\section*{Open volume in a via after repeated paste filling and drying}

I want the fraction of a blind through-silicon via that is still open after $n$ cycles, where one cycle fills the open space with particle paste and then dries it. I keep account of volumes, because the solid volume is what drying leaves unchanged.

\subsection*{Premises and notation}

The via has volume $V_0$, measured from its closed bottom to the plane of its mouth. After $k$ cycles, $V_k$ is the volume above the dried deposit and below the mouth plane. I call this the open volume and define the open fraction
\begin{equation}
U_k=\frac{V_k}{V_0},\qquad U_0=1 .
\label{eq:def}
\end{equation}
The pores between the particles of the deposit do not belong to $V_k$. They lie inside the deposit and get their own account below.

I use these premises.
\begin{enumerate}
\item Each filling step fills the whole open volume with paste, without gas bubbles. Paste above the mouth plane is wiped off before drying.
\item The paste is uniform. A fraction $f$ of its volume is solid and the rest is liquid that leaves completely on drying.
\item Drying neither creates, removes nor compresses solid, and no solid leaves the via.
\item The dried solid lies on the bottom or on the earlier deposit. Solid occupies a fraction $f_p$ of the deposit's volume, pores included, with $0<f<f_p\le 1$.
\item Earlier deposits keep their shape. Their pores take up neither particles nor any net volume of liquid from fresh paste. This covers pores closed to the paste, and also pores soaked beforehand with particle-free liquid that leaves in the same drying step.
\item The remaining open space stays connected to the mouth, so that the next filling step reaches all of it.
\end{enumerate}

Both $f$ and $f_p$ are volume fractions. If a paste is specified by its solid mass fraction $w$, I convert first. A mass $m$ of paste holds the solid volume $wm/\rho_s$ and the liquid volume $(1-w)m/\rho_l$, where $\rho_s$ and $\rho_l$ are the two densities. With additive volumes,
\begin{equation}
f=\frac{w/\rho_s}{w/\rho_s+(1-w)/\rho_l}
 =\frac{w\rho_l}{w\rho_l+(1-w)\rho_s}.
\label{eq:mass}
\end{equation}
For $\rho_s>\rho_l$ and $0<w<1$ the last denominator exceeds $\rho_l$, so $f<w$. Putting $w$ in the place of $f$ would then overstate the solid volume in a given volume of paste.

\subsection*{One cycle}

I start cycle $k+1$ with open volume $V_k$. By premises 1 and 5, the paste that enters has exactly this volume. By premise 2 it carries the solid volume
\begin{equation}
S_{k+1}=fV_k .
\label{eq:solid}
\end{equation}
Let $D_{k+1}$ be the volume of the new deposit, pores included. Premise 4 gives its solid volume as $f_pD_{k+1}$. Premise 3 makes this equal to the solid volume delivered:
\begin{equation}
f_pD_{k+1}=fV_k
\quad\Longrightarrow\quad
D_{k+1}=\frac{f}{f_p}\,V_k .
\label{eq:deposit}
\end{equation}
Since $f<f_p$, the deposit is smaller than the space that held the paste, and it fits there. The earlier deposits have kept their volume, so the new deposit is the whole loss of open volume:
\begin{equation}
V_{k+1}=V_k-D_{k+1}
=\left(1-\frac{f}{f_p}\right)V_k .
\label{eq:step}
\end{equation}
I abbreviate the factor as
\begin{equation}
q=1-\frac{f}{f_p}=\frac{f_p-f}{f_p},\qquad 0<q<1 .
\label{eq:q}
\end{equation}
The bounds follow from $0<f<f_p$. The factor contains $f/f_p$ and not $f$ alone because a solid volume $f V_k$ blocks the larger volume $fV_k/f_p$ once its pores are counted with it.

\subsection*{All cycles}

Dividing \eqref{eq:step} by $V_0$ gives $U_{k+1}=qU_k$. I claim
\begin{equation}
\boxed{\,U_n=\left(1-\frac{f}{f_p}\right)^{n}\,}
\label{eq:main}
\end{equation}
and prove it by induction. For $n=0$ the right side is 1, which agrees with $U_0=1$. If the formula holds for $n=k$, then
\begin{equation}
U_{k+1}=qU_k=q\,q^k=q^{k+1},
\end{equation}
which is the formula for $n=k+1$. Hence it holds for every whole number $n\ge0$.

As $0<q<1$, the open fraction falls with each cycle and tends to zero for $n\to\infty$. It stays positive at every finite $n$.

\subsection*{Cross-check by the solid account}

I can reach the same result by adding up what was put in. The paste volume let in over $n$ cycles is
\begin{equation}
P_n=\sum_{k=0}^{n-1}V_k
=V_0\sum_{k=0}^{n-1}q^k
=V_0\,\frac{1-q^n}{1-q}
=V_0\,\frac{f_p}{f}\left(1-q^n\right),
\label{eq:paste}
\end{equation}
where the last step uses $1-q=f/f_p$. Multiplication by $f$ gives the solid volume in the via. As a fraction of $V_0$ it is
\begin{equation}
s_n=\frac{fP_n}{V_0}=f_p\left(1-q^n\right).
\label{eq:totalsolid}
\end{equation}
On the other side, the deposits occupy $V_0-V_n=V_0(1-U_n)$ and have packing fraction $f_p$, which gives $s_n=f_p(1-U_n)$. The two expressions agree for $U_n=q^n$.

This account also separates two kinds of empty space. The fraction of the via that is not solid is
\begin{equation}
E_n=1-s_n
=\underbrace{q^n}_{\text{open space}}
+\underbrace{(1-f_p)(1-q^n)}_{\text{pores in the deposit}} .
\label{eq:void}
\end{equation}
For $n\to\infty$ the first term vanishes and the second tends to $1-f_p$. Repeated cycles therefore close the open space, while the dried via keeps the porosity of its deposit.

\subsection*{How many cycles a target needs}

Let the open fraction be required not to exceed $\varepsilon$, with $0<\varepsilon<1$. The condition $q^n\le\varepsilon$ becomes $n\ln q\le\ln\varepsilon$. Division by $\ln q$, which is negative, reverses the inequality:
\begin{equation}
n\ge\frac{\ln\varepsilon}{\ln(1-f/f_p)} .
\label{eq:count}
\end{equation}
The number of cycles is the smallest whole number that satisfies this.

For small changes of the two fractions I differentiate $\ln U_n=n\ln(1-f/f_p)$ at fixed $n$:
\begin{equation}
\frac{\partial\ln U_n}{\partial f}=-\frac{n}{f_p-f},
\qquad
\frac{\partial\ln U_n}{\partial f_p}=\frac{nf}{f_p(f_p-f)} .
\label{eq:sens}
\end{equation}
A higher solid loading lowers the open fraction. A denser packing at the same loading raises it, because the same solid then takes up less room. Both relative sensitivities grow in proportion to $n$.

\subsection*{Cycles that differ from one another}

I now let cycle $k$ have its own solid fraction $f_k$ and packing fraction $f_{p,k}$, and let paste fill a fraction $c_k$ of the open volume, with $0\le c_k\le1$. This relaxes premise 1. I keep premise 6, so any gas space left by the incomplete filling is open to the mouth after drying. The delivered solid is $c_kf_kV_{k-1}$, and the balance \eqref{eq:deposit} gives a deposit of volume $x_kV_{k-1}$ with
\begin{equation}
x_k=\frac{c_kf_k}{f_{p,k}} .
\end{equation}
For $0\le x_k<1$, successive multiplication yields
\begin{equation}
U_n=\prod_{k=1}^{n}(1-x_k).
\label{eq:product}
\end{equation}
The order of the cycles has no influence on this product. The inequality of the arithmetic and geometric means, applied to the positive numbers $1-x_k$, gives
\begin{equation}
U_n\le(1-\bar x)^n,\qquad
\bar x=\frac1n\sum_{k=1}^n x_k .
\end{equation}
Thus, at a fixed mean $\bar x$, equal cycles leave the largest open fraction. With $c_k=1$ and constant $f$ and $f_p$, the product returns to \eqref{eq:main}.

\subsection*{What premise 5 decides}

To see what the pores do to the result, I replace premise 5 by its opposite. The pores of the earlier deposit are now dry and connected. They fill with liquid from the fresh paste, the particles stay outside them, and paste is added until the via is full to its mouth. All other premises stay.

The paste let in during one cycle must now fill all the space that is not solid, namely $E_kV_0$. It brings the solid volume $fE_kV_0$, so that
\begin{equation}
E_{k+1}=E_k-fE_k=(1-f)E_k,\qquad E_0=1,
\end{equation}
and hence $E_n=(1-f)^n$. The relation $E_n=1-f_p(1-U_n)$ still holds, because the deposit has packing fraction $f_p$. Solving it for the open fraction, which I mark with a tilde in this case, I get
\begin{equation}
\tilde U_n=\frac{(1-f)^n-(1-f_p)}{f_p} .
\label{eq:soak}
\end{equation}
This applies as long as the numerator is not negative. A negative numerator would mean that the cycle brings more solid than the open space can hold at packing fraction $f_p$, so full uptake of liquid by the pores cannot take place in that cycle.

For $n=1$, \eqref{eq:soak} gives $(f_p-f)/f_p=q$. This agrees with \eqref{eq:main}, since there is no earlier deposit in the first cycle. For later cycles I write the loss per cycle as
\begin{equation}
\tilde U_k-\tilde U_{k+1}
=\frac{f}{f_p}\left[\tilde U_k+(1-f_p)(1-\tilde U_k)\right].
\end{equation}
The second term in the bracket is the paste drawn in to replace liquid taken up by the pores. It is positive for $f_p<1$ and $\tilde U_k<1$, so $\tilde U_{k+1}<q\tilde U_k$ from the second cycle on. Uptake of liquid by the pores therefore closes the via faster than the power law. The power law \eqref{eq:main} belongs to pores that take up no net liquid.

\subsection*{From open fraction to open depth}

The derivation used no via shape. To obtain the depth $z_n$ of the open space below the mouth, I add the premise that the deposit has a level upper surface. In a via of constant cross-section and depth $H$, volume is proportional to depth, and
\begin{equation}
z_n=HU_n=H\left(1-\frac{f}{f_p}\right)^n .
\label{eq:depth}
\end{equation}

For a via that narrows linearly from radius $a$ at the mouth to radius $b<a$ at the bottom, the volume down to depth $z$ is
\begin{equation}
\int_0^{z}\pi\left[a-\frac{(a-b)t}{H}\right]^2dt
=\frac{\pi H}{3(a-b)}
\left\{a^3-\left[a-\frac{(a-b)z}{H}\right]^3\right\}.
\label{eq:cone}
\end{equation}
Its value at $z=H$ is $V_0=\pi H(a^3-b^3)/[3(a-b)]$. I set the ratio of the two volumes equal to $U_n$ and solve for the depth:
\begin{equation}
z_n=H\,\frac{a-\left[a^3-U_n(a^3-b^3)\right]^{1/3}}{a-b} .
\label{eq:taper}
\end{equation}
The cross-section is largest at the mouth, so the mean cross-section of the open part exceeds that of the whole via for $0<U_n<1$. It follows that $z_n<HU_n$ in the tapered via.

\subsection*{Illustration: silver paste in a cylindrical via}

I take a silver paste with solid volume fraction $f=$ 0.45 that dries to a packing fraction $f_p=$ 0.60. The model via is a cylinder of depth $H=$ 100 $\mu$m, and the target is an open fraction of at most $\varepsilon=$ 0.02. Premises 1 to 6 and a level deposit surface are assumed.

The factor per cycle is
\begin{equation}
q=1-\frac{0.45}{0.60}=0.250 .
\end{equation}
Equation \eqref{eq:count} requires $n\ge$ 2.82, hence $n=3$. The open fraction and open depth after each cycle are:
\begin{center}
\begin{tabular}{ccc}
cycles $n$ & open fraction $U_n$ & open depth $z_n$ ($\mu$m)\\
\hline
1 & 0.250 & 25\\
2 & 0.0625 & 6.25\\
3 & 0.0156 & 1.56
\end{tabular}
\end{center}
The second cycle still misses the target and the third meets it. By \eqref{eq:paste}, the three fillings together take in 1.31 via volumes of paste. By \eqref{eq:totalsolid}, solid then occupies a fraction 0.591 of the via. The remaining fraction 0.409 consists of 0.0156 open space at the mouth and 0.394 pores within the deposit.

One, two and three cycles are compared by the open fraction $U_n$ they leave, plotted against the solid fraction $f$ of the paste at fixed $f_p=$ 0.60. Three cycles meet the target $\varepsilon=$ 0.02 from $f=$ 0.437 upward, just below the loading of the silver paste, whereas two cycles would need at least $f=$ 0.515.

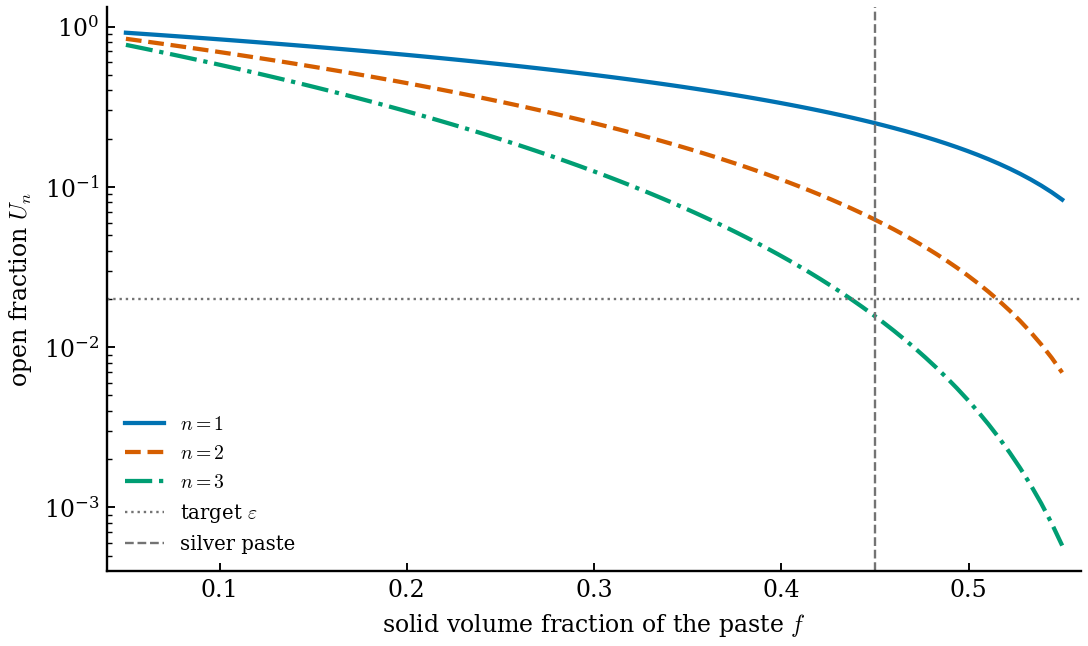

